Dear colleague,

Here is how the coupling of nuclear spin to rotation sets the attenuation of your neutron beam in hydrogen.

**Problem.** Unpolarised neutrons of energy $E$ = 5 meV cross $L$ = 50 cm of normal hydrogen at $T$ = 77 K and $p$ = 100 kPa. Model it as an ideal gas of independently scattering rigid rotors, with an assumed bond length $r$ = 0.075 nm and assumed bound neutron–proton scattering lengths $b_+$ = 11 fm (triplet) and $b_-$ = −48 fm (singlet). Give neutron and proton the same mass, $m$ = 1.008 amu.

Antisymmetry under proton exchange pairs even rotational quantum number $J$ with total nuclear spin $S=0$ (para), and odd $J$ with $S=1$ (ortho). Keep only $J=0,1$, populated 1:3, with sublevels equally occupied. Find the model's (a) low-energy elastic cross sections, (b) threshold for $0\to1$ on a molecule at rest, and (c) unscattered beam fraction.

**Solution.** Let $\mathbf s$ and $\mathbf I_{1,2}$ be the neutron and proton spins in units of $\hbar$. Since $\mathbf s\cdot\mathbf I_n$ is $1/4$ in the triplet and $-3/4$ in the singlet,

$$b_n=b_{\rm coh}+\Delta\,\mathbf s\cdot\mathbf I_n,\qquad \Delta=b_+-b_-,$$

with $b_{\rm coh}=(3b_++b_-)/4$ = −3.75 fm. Define $b_{\rm inc}^2=3\Delta^2/16$ = 653 fm².

Use the Fermi pseudopotential in the first Born approximation. In the centre-of-mass frame the reduced mass is $\mu=2m/3$, the wave vector changes from $\mathbf k$ to $\mathbf k'$, and $\mathbf Q=\mathbf k-\mathbf k'$. Protons at $\pm\mathbf r/2$ give the amplitude

$$A=b_1e^{i\mathbf Q\cdot\mathbf r/2}+b_2e^{-i\mathbf Q\cdot\mathbf r/2}=(2b_{\rm coh}+\Delta\,\mathbf s\cdot\mathbf S)\cos\frac{\mathbf Q\cdot\mathbf r}{2}+i\Delta\,\mathbf s\cdot\mathbf D\,\sin\frac{\mathbf Q\cdot\mathbf r}{2},$$

where $\mathbf S=\mathbf I_1+\mathbf I_2$ and $\mathbf D=\mathbf I_1-\mathbf I_2$. The cosine term preserves $S$ and the parity of $J$; the sine term changes both. With $\langle\mathbf s\rangle=0$, $\langle s_\alpha s_\beta\rangle=\delta_{\alpha\beta}/4$ and $\mathbf D^2=3-S(S+1)$, their spin factors have mean squares

$$4b_{\rm coh}^2+\tfrac43S(S+1)b_{\rm inc}^2\qquad\text{and}\qquad\tfrac43[3-S(S+1)]b_{\rm inc}^2.$$

Quantise the rotation along $\mathbf Q$, so that its projection $M$ is conserved. Expanding the plane waves in spherical Bessel functions $j_l(Qr/2)$ gives the cosine elements $j_0$ for $J=0$, and $j_0-2j_2$ ($M=0$) or $j_0+j_2$ ($M=\pm1$) for $J=1$. The sine element between the levels is $\sqrt3\,j_1$, for $M=0$. Summing squared elements of $A$ over final states and averaging over initial ones yields

$$F_{0\to0}=4b_{\rm coh}^2j_0^2,\qquad F_{1\to1}=\left(4b_{\rm coh}^2+\tfrac83b_{\rm inc}^2\right)(j_0^2+2j_2^2),$$

$$F_{0\to1}=12b_{\rm inc}^2j_1^2,\qquad F_{1\to0}=\tfrac43b_{\rm inc}^2j_1^2.$$

The cross section of an open channel is

$$\sigma_{J\to J'}=\left(\frac{\mu}{m}\right)^2\frac{k'}{k}\int F_{J\to J'}\,d\Omega,\qquad \frac{\hbar^2(k^2-k'^2)}{2\mu}=E_{J'}-E_J,$$

with $E_J=BJ(J+1)$ and $B=\hbar^2/(mr^2)$.

**(a)** For elastic scattering with $kr\to0$, $j_0\to1$ and $j_2\to0$, so

$$\sigma_{\rm el}=4\pi\left(\tfrac23\right)^2\left[4b_{\rm coh}^2+\tfrac43S(S+1)b_{\rm inc}^2\right].$$

This is 3.14 b for para and 100 b for ortho (1 b = $10^2$ fm²).

**(b)** Excitation costs $2B$ = 14.7 meV. A molecule at rest makes $\mu E/m=2E/3$ available, so the line opens at $E=3B$ = 22.1 meV.

How far up in energy does para hydrogen stay so much more transparent than ortho? The plot shows the four cross sections $\sigma_{J\to J'}$ against $E$ for a molecule at rest, with $r$ = 0.075 nm and the assumed scattering lengths. Below $3B$, where your 5 meV beam lies, para scatters only through the small $b_{\rm coh}$; above it the $0\to1$ channel brings in $b_{\rm inc}$ and soon far exceeds para's elastic scattering, while the elastic ortho cross section falls steadily.

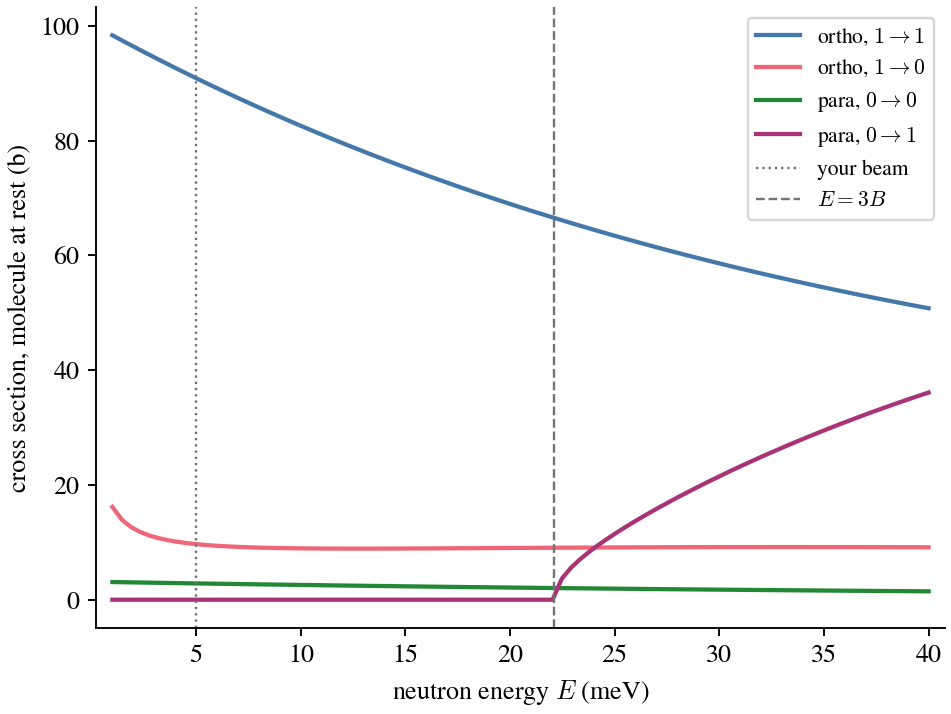

**(c)** Your molecules move. Integrating their Maxwell distribution over directions gives the distribution of the relative speed $g=\hbar k/\mu$,

$$P(g)=\frac{g}{\sqrt\pi\,vw}\left[e^{-(g-v)^2/w^2}-e^{-(g+v)^2/w^2}\right],$$

where $v=\sqrt{2E/m}$ = 978 m/s and $w=\sqrt{k_BT/m}$ = 797 m/s. The collision rate per molecule divided by the incident flux is

$$\bar\sigma_{J\to J'}=\frac1v\int_0^\infty g\,\sigma_{J\to J'}(g)P(g)\,dg.$$

Numerical integration gives:

| Channel | $\bar\sigma$ (b) |
|---|---|
| para, $0\to0$ | 3.28 |
| para, $0\to1$ | 2.48 |
| ortho, $1\to1$ | 106 |
| ortho, $1\to0$ | 12.5 |

Although $E<3B$, the $0\to1$ channel contributes, because molecular motion supplies the missing energy. Weighting para by 1/4 and ortho by 3/4 gives $\bar\sigma$ = 90.1 b per molecule, of which ortho contributes 98.4 %. With $n=p/(k_BT)$ = 9.41 × 10¹⁹ cm⁻³, the model's unscattered fraction for your cell is $e^{-n\bar\sigma L}$ = 0.655.